# The biased-random-walk kernel for collisional energy transfer

The collision term of a master equation contains the kernel $P(E',E)$, the probability density that a molecule entering a collision with internal energy $E$ leaves it with energy $E'$. We derive this kernel for an energy that diffuses while the collision lasts. At each **Predict** prompt, work out an answer before reading on.

## Conventions and premises

The final energy stands first in $P(E',E)$. The transfer $\Delta E=E'-E$ is positive when the molecule gains energy. Angle brackets denote an average over $E'$ at fixed $E$.

The molecule has a smooth density of states $\rho(E)$, and the bath gas has temperature $T$. With the partition function $Q$, the equilibrium distribution and its logarithmic slope are

$$f(E)=\frac{\rho(E)\,e^{-E/k_BT}}{Q},\qquad z=-\frac{d\ln f}{dE}=\frac{1}{k_BT}-\frac{d\ln\rho}{dE}. \tag{1}$$

Let $p(E',t|E)$ be the density of the energy at time $t$ after the start of a collision, so that $p(E',0|E)=\delta(E'-E)$. The premises are these.

1. **Diffusion.** During a collision the energy is a Markov process with continuous paths. In a short time $dt$ its change has mean $A\,dt$ and variance $2D\,dt$. The drift $A$ and the diffusion coefficient $D>0$ are smooth functions of energy and do not depend on time.
2. **Detailed balance.** At every $t$, $f(E)\,p(E',t|E)=f(E')\,p(E,t|E')$.
3. **Fixed duration.** Every collision lasts a time $t_c$, and no molecule reacts during it. Hence $P(E',E)=p(E',t_c|E)$.
4. **Constant coefficients.** $D$ and $z$ are held at their values at a chosen reference energy, and the energy axis is extended to the whole real line. The density $p$ and its slope vanish at infinity.

Premise 4 replaces $f$ by a multiple of $e^{-zE}$. Since $f$ enters premise 2 through a ratio, its normalisation plays no part. Steps 1 and 2 do not use premise 4.

## Step 1. Write the equation of motion

By premise 1, $p$ obeys the Fokker–Planck equation. In the form of a conservation law it reads

$$\frac{\partial p}{\partial t}=-\frac{\partial J}{\partial E'},\qquad J=Ap-\frac{\partial (Dp)}{\partial E'}. \tag{2}$$

Here $J$ is the probability current toward higher energy, and $A$ and $D$ are evaluated at $E'$.

> **Predict.** Equation (2) contains two functions, $A$ and $D$. Can they be chosen independently once detailed balance is imposed?

## Step 2. Let detailed balance fix the drift

Start an ensemble in the distribution $f$ and pick any dividing energy $E^*$. The probability of starting below $E^*$ and lying above it at time $t$ is

$$\int_{E<E^*}dE\int_{E'>E^*}dE'\;f(E)\,p(E',t|E).$$

The probability of the reverse passage is the same integral with the integrand $f(E')\,p(E,t|E')$. Premise 2 makes the two equal. No net probability crosses any $E^*$ in any time, so the current vanishes when $p=f$.

Setting $J=0$ in (2) gives $Af=d(Df)/dE$. Divide by $f$ and use (1):

$$A=\frac{dD}{dE}+D\frac{d\ln f}{dE}=\frac{dD}{dE}-zD. \tag{3}$$

The drift is therefore fixed by $D$ and $f$. When (3) is inserted in (2), the two terms containing the derivative of $D$ cancel, leaving

$$J=-D\left(\frac{\partial p}{\partial E'}+zp\right). \tag{4}$$

> **Predict.** Take $D$ constant and let $f$ fall with rising energy. Which way does an initially sharp distribution move, and how fast?

## Step 3. Solve for constant coefficients

A falling $f$ means $z>0$. With constant $D$, equation (3) gives $A=-zD$, a drift toward lower energy at speed $zD$. This drift is the bias of the walk.

Write $x=E'-E$. Under premise 4, equations (2) and (4) combine into

$$\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2}+zD\frac{\partial p}{\partial x},\qquad p(x,0)=\delta(x). \tag{5}$$

Because the coefficients are constant, a Fourier transform turns (5) into an ordinary differential equation. Define

$$\varphi(\kappa,t)=\int_{-\infty}^{\infty}e^{i\kappa x}\,p(x,t)\,dx.$$

Integrate by parts. The boundary terms vanish by premise 4, so each derivative with respect to $x$ becomes a factor $-i\kappa$:

$$\frac{\partial\varphi}{\partial t}=-\left(D\kappa^2+i\kappa zD\right)\varphi .$$

The delta function gives $\varphi(\kappa,0)=1$, and therefore

$$\varphi(\kappa,t)=\exp\left(-Dt\,\kappa^2-i\kappa zDt\right). \tag{6}$$

> **Predict.** What shape has the inverse transform of (6)? Will $D$ and $t_c$ appear separately in the kernel?

## Step 4. Invert the transform

The inverse transform is

$$p(x,t)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\exp\left[-Dt\,\kappa^2-i\kappa\,(x+zDt)\right]d\kappa .$$

For $a>0$ and real $b$, the Gaussian integral is

$$\int_{-\infty}^{\infty}e^{-a\kappa^2-ib\kappa}\,d\kappa=\sqrt{\frac{\pi}{a}}\;e^{-b^2/4a}.$$

With $a=Dt$ and $b=x+zDt$ it yields

$$p(x,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\left[-\frac{(x+zDt)^2}{4Dt}\right].$$

Premise 3 now sets $t=t_c$. The result is the **biased-random-walk kernel**, valid under premises 1 to 4:

$$\boxed{P(E',E)=\frac{1}{\sqrt{4\pi s^2}}\exp\left[-\frac{(E'-E+zs^2)^2}{4s^2}\right],\qquad s^2=Dt_c} \tag{7}$$

The collision parameters $D$ and $t_c$ enter through the single energy $s>0$. The other parameter, $z$, is an inverse energy fixed by the density of states and the bath temperature.

> **Predict.** Read the mean transfer from (7). Is the mean square transfer equal to $2s^2$?

## Step 5. Take the moments

Substitute $v=(\Delta E+zs^2)/2s$, so that

$$\Delta E=2sv-zs^2,\qquad P\,dE'=\pi^{-1/2}e^{-v^2}\,dv .$$

The weight $\pi^{-1/2}e^{-v^2}$ integrates to 1, which shows that the kernel is normalised. It is even, so $\langle v\rangle=0$, and integration by parts gives $\langle v^2\rangle=1/2$. Averaging $\Delta E$ and its square, $4s^2v^2-4zs^3v+z^2s^4$, gives

$$\boxed{\langle\Delta E\rangle=-zs^2,\qquad \langle\Delta E^2\rangle=2s^2+z^2s^4} \tag{8}$$

Thus $2s^2$ is the variance, and the mean square also contains the square of the mean.

For a rising density of states, define the molecule's microcanonical temperature by $1/k_BT_m=d\ln\rho/dE$. Equations (1) and (8) then give

$$\langle\Delta E\rangle=-\frac{s^2}{k_B}\left(\frac1T-\frac1{T_m}\right).$$

A molecule with $T_m>T$ loses energy on average, and one with $T_m<T$ gains it.

> **Predict.** Compare a step from $E$ to $E'$ with the step back. Does the ratio of their probability densities depend on $s$?

## Step 6. Recover detailed balance for a whole collision

The reverse step has transfer $-\Delta E$. The prefactors cancel in the ratio, and

$$(\Delta E+zs^2)^2-(-\Delta E+zs^2)^2=4zs^2\,\Delta E .$$

Hence

$$\frac{P(E',E)}{P(E,E')}=e^{-z\Delta E}. \tag{9}$$

The ratio is independent of $s$ and equals $f(E')/f(E)$ for the exponential $f$ of premise 4.

For a constant collision frequency $\omega$, the collision term of the master equation for a population $g$ is gain minus loss:

$$\left(\frac{\partial g(E')}{\partial t}\right)_{\rm coll}=\omega\int\left[P(E',E)\,g(E)-P(E,E')\,g(E')\right]dE .$$

By (9), the integrand vanishes for $g\propto e^{-zE}$. Collisions leave this distribution unchanged at every $\omega$.

> **Predict.** For $z>0$, what fraction of collisions remove energy? Is the mean loss in those collisions larger or smaller than $zs^2$?

## Step 7. Isolate the downward steps

The condition $\Delta E<0$ means $v<zs/2$, so the probability of a downward step is

$$P_\downarrow=\frac{1}{\sqrt\pi}\int_{-\infty}^{zs/2}e^{-v^2}dv=\frac12\left[1+\operatorname{erf}\frac{zs}{2}\right]. \tag{10}$$

Define $\langle\Delta E\rangle_{\rm down}$ as the mean of the positive loss $-\Delta E=zs^2-2sv$ over the downward steps. Since $\int_{-\infty}^{b}v\,e^{-v^2}dv=-\tfrac12e^{-b^2}$,

$$\langle\Delta E\rangle_{\rm down}=\frac{1}{P_\downarrow\sqrt\pi}\int_{-\infty}^{zs/2}(zs^2-2sv)\,e^{-v^2}dv=zs^2+\frac{s\,e^{-z^2s^2/4}}{\sqrt\pi\,P_\downarrow}. \tag{11}$$

For $z>0$, more than half of the collisions remove energy. The second term of (11) is positive, so the mean downward step exceeds the net mean loss $zs^2$.

## Numerical illustration: a model of disilane in nitrogen

Consider a model of the process gas Si₂H₆ at its dissociation threshold, in N₂ at 700 K. The molecular and collision parameters are assumed, so the results are the model's and not those of the real gas.

- The eight-atom molecule is assigned $n=3\times8-6$ = 18 vibrations.
- The threshold $E_0$, which serves as the initial and reference energy, is assumed to be 2.2 eV.
- Near threshold the density of states is assumed to be $\rho\propto(E+E_z)^{n-1}$. Here $E$ is measured from the vibrational ground state, and the zero-point offset $E_z$ is assumed to be 1.3 eV.
- A collision with N₂ has an assumed duration $t_c$ of 1 ps and an assumed diffusion coefficient $D$ of 900 meV²/ps.

For this density of states, equation (1) gives

$$z=\frac{1}{k_BT}-\frac{n-1}{E_0+E_z},\qquad k_BT_m=\frac{E_0+E_z}{n-1}.$$

The microcanonical temperature is 2389 K.

> **Predict.** After one collision, is this molecule more likely to lie above or below threshold?

Since $T_m>T$, the slope $z$ is positive, and (10) favours the region below threshold. The values are:

| Quantity | Equation | Value |
|---|---|---|
| $z$ | (1) | 11.7 eV⁻¹ |
| $s$ | (7) | 30 meV |
| $\langle\Delta E\rangle$ | (8) | −10.5 meV |
| $\langle\Delta E^2\rangle^{1/2}$ | (8) | 43.7 meV |
| $P_\downarrow$ | (10) | 0.598 |
| $\langle\Delta E\rangle_{\rm down}$ | (11) | 38.0 meV |

The effect of holding $z$ constant on detailed balance can be computed for this model. Keep $z$ at its threshold value in both directions, but use the full $f$ of equation (1). With $u=\Delta E/(E_0+E_z)$, equation (9) gives the ratio of reverse to forward equilibrium flux:

$$\mathcal R=\frac{f(E')\,P(E_0,E')}{f(E_0)\,P(E',E_0)}=(1+u)^{n-1}e^{-\Delta E/k_BT}\,e^{z\Delta E}=\left[(1+u)\,e^{-u}\right]^{n-1}.$$

The bracket has derivative $-u\,e^{-u}$, so $\mathcal R$ falls monotonically on both sides of its value 1 at $u=0$. It reaches 0.9903 at $\Delta E=4s$ and 0.9898 at $\Delta E=-4s$. The substitution of Step 5 gives the probability between these limits as

$$\tfrac12\left[\operatorname{erf}\left(2+\tfrac{zs}{2}\right)+\operatorname{erf}\left(2-\tfrac{zs}{2}\right)\right].$$

Over a range holding 99.4 % of the collisions, the kernel therefore departs from detailed balance with the full $f$ by at most 1.0 %. One collision takes the model molecule below threshold with probability 0.598 and raises it above threshold with probability 0.402, for a net mean loss of 10.5 meV.

The Gaussian kernel (7) slides toward energy loss as the bath cools, without changing its width, as the figure shows for a molecule starting at $E_0$ with $s$ held at 30 meV. At $T=T_m$ it is centred on the threshold, while at the model's 700 K its peak lies at $-zs^2$ = −10.5 meV and the area to the left of the threshold, $P_\downarrow$, exceeds one half. A bath at 300 K shifts the peak further, yet a sizeable share of the collisions still add energy.

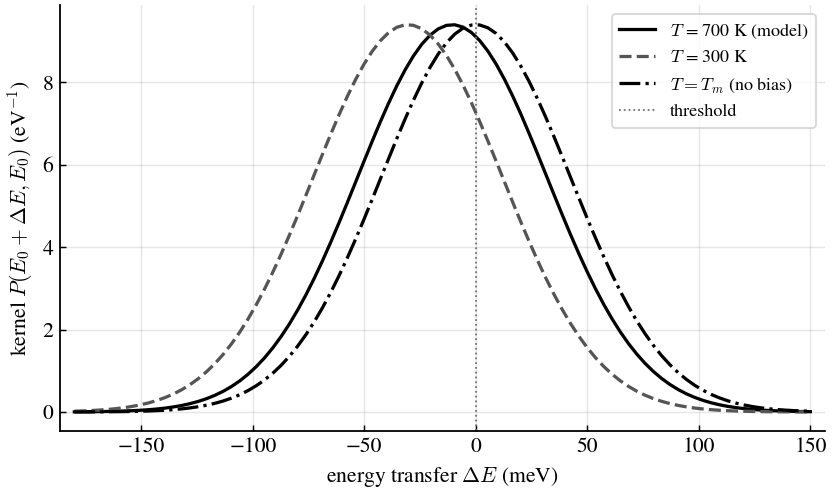

